# How to read a growth plot divided by √t

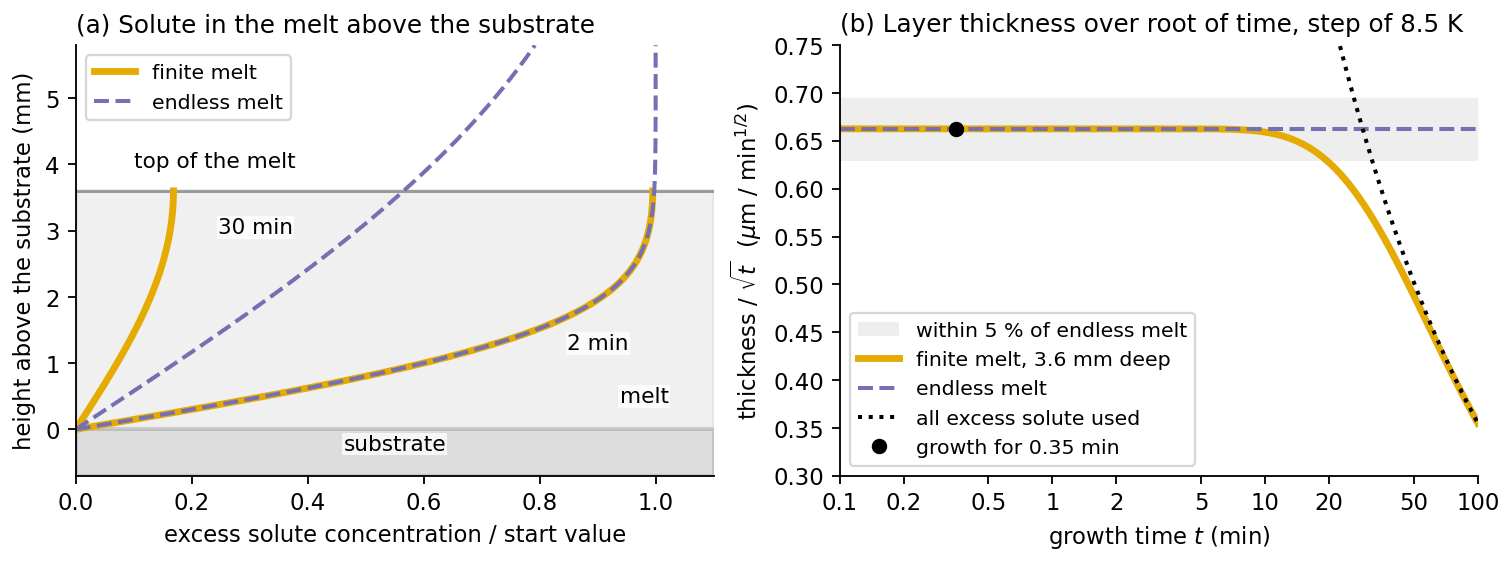

The figure models liquid-phase epitaxy by step cooling. A melt with material data close to those for InP is cooled by 8.5 K at the start, then held at constant temperature while its excess solute diffuses to the substrate and forms a layer. For an endlessly deep melt, the thickness is $d = K\sqrt{t}$, with $t$ the growth time and $K$ a constant. How long does this formula serve for a melt 3.6 mm deep?

## 1. Find the plateau

In panel (b), the thickness has already been divided by $\sqrt{t}$, so the simple formula is a horizontal line whose height is $K$. Read it from the dashed line. At 4 min the layer is twice that number in micrometres, at 9 min three times.

A falling yellow curve does not mean a shrinking layer. It means that the layer grows more slowly than $\sqrt{t}$.

## 2. Choose an error, then read the time

The grey band allows 5 %. Follow the yellow curve to the band's lower edge: it leaves just before 20 min. **For thickness to within 5 %, use $K\sqrt{t}$ up to about 19 min.**

The dotted line marks the other limit, with all excess solute in the layer. At the right edge it reads about 0.355; multiplied by $\sqrt{100}$, this gives a final thickness of about 3.6 µm. Where the dotted and dashed lines cross, the simple formula has spent the entire supply. Read that time: beyond it, $K\sqrt{t}$ asks for more solute than the melt had to give.

From roughly 42 min on, the constant final thickness is itself good to 5 %. Only between the two ranges do you need the full finite-melt solution.

## 3. Check the growth rate separately

Panel (a) has concentration on the horizontal axis, so a *steeper* curve means a *weaker* concentration gradient. The gradient at the substrate sets the growth rate at that moment.

Compare the two 30 min curves at a height of 1 mm. The yellow one has reached about 0.07, the dashed one about 0.17. Both start from zero and are nearly straight this far down, so the real melt is feeding the layer at only about 40 % of the rate in the endless melt. Now look at 30 min in panel (b): the thickness is only about 13 % below the plateau.

The difference is memory. Thickness adds up all the growth so far, including the early minutes when the two melts behaved alike. The rate has no such reserve, so its range must be shorter. With melt depth $w$ and diffusion coefficient $D$, the first correction for the closed top multiplies the endless-melt rate by

$$1 - 2e^{-w^2/(Dt)}.$$

Here $D = 0.354\ \mathrm{mm^2/min}$. At 10 min, $w^2/(Dt) = 12.96/3.54 = 3.66$, and the rate is 5 % low. **For growth rate to within 5 %, stop at about 10 min**, where the thickness curve has barely begun to bend.

## 4. Carry the range to another melt

Diffusion times scale as $w^2/D$, which is 36.6 min here. The thickness limit is therefore a little over half of this:

$$t_{5\%} \approx 0.53\,\frac{w^2}{D}.$$

Halving the depth cuts the permitted time to a quarter. The size of the temperature step does not enter. It only sets how much excess solute the melt starts with, and a larger excess raises all three curves in panel (b) by the same factor.

Try it on the black dot, a growth of 0.35 min. It lies a factor of about 55 to the left of the 5 % limit, so the melt could be shallower by $\sqrt{55} \approx 7.4$. About half a millimetre would be enough for this layer.

| Quantity wanted, to 5 % | Simple formula | Range for this melt |
|---|---|---|
| Thickness | $K\sqrt{t}$ | up to about 19 min |
| Growth rate | $K/(2\sqrt{t})$ | up to about 10 min |
| Thickness | constant final value | from about 42 min |

These ranges test the depth of the melt alone. Both solutions assume transport by diffusion only and a substrate surface always at equilibrium; stirring by convection or slow attachment at the surface would need its own check, even on the flat part of the plot.

Timing: the run behind this took 0.04 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
